# Choosing β for a bias-independent antiferroelectric capacitor

The goal is a capacitor whose permittivity stays constant under bias. In a uniform Landau model with illustrative coefficients, the field $E$ raises the polarization $P$ and weakens the competing antipolar amplitude $A$. The quartic stiffness $\beta$ of the antipolar order sets how fast $A^2$ falls.

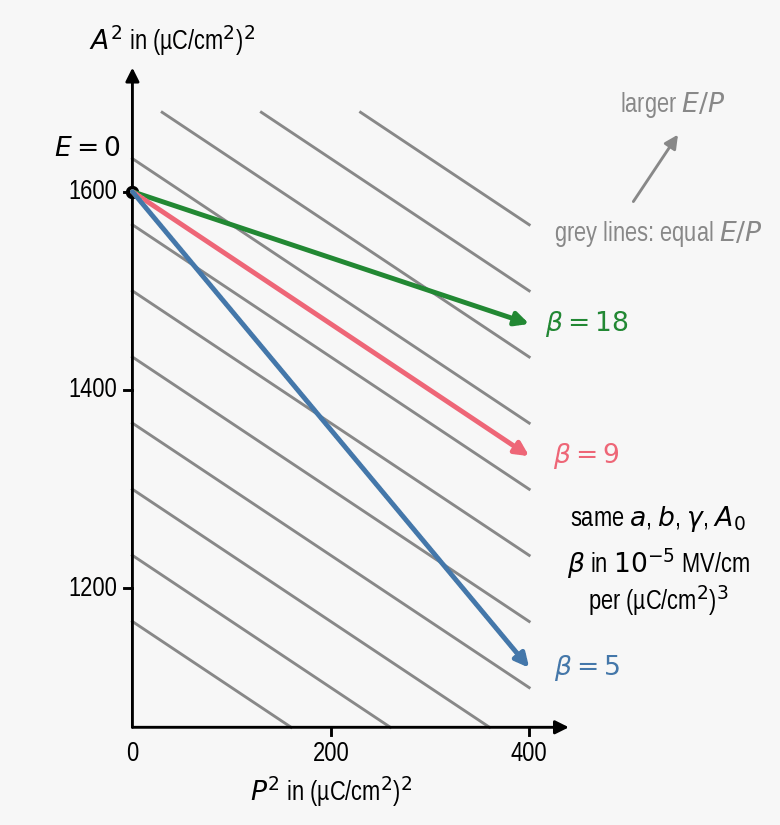

**Choice.** Take the $\beta$ whose arrow runs parallel to the grey lines. $E/P$ then keeps its starting value, so the response is linear. A steeper arrow gives a permittivity that rises with bias, a shallower one a permittivity that falls.

**Next calculation.** Test this choice with a sixth-order energy $\delta A^6/6$, using $\delta=5\times10^{-9}$ MV/cm per (µC/cm²)⁵.

1. Keep $a$, $b$, $\gamma$ and $A_0=40$ µC/cm². The new term adds $2\delta A_0^2=1.6\times10^{-5}$ to the initial stiffness, so lower the chosen $\beta$ by 1.6 in the figure's units. Readjust the $A^2$ coefficient to hold $A_0$.
2. Let $A$ relax at each bias and during the slow probe. Plot the new path and $dP/dE$ up to $P^2=400$.
3. Record where $dP/dE$ has changed by 1%: that is the usable range.

Expect a rise: as $A$ shrinks, its stiffness drops and the path bends below its grey line. If the range is too short, start with a slightly larger $\beta$.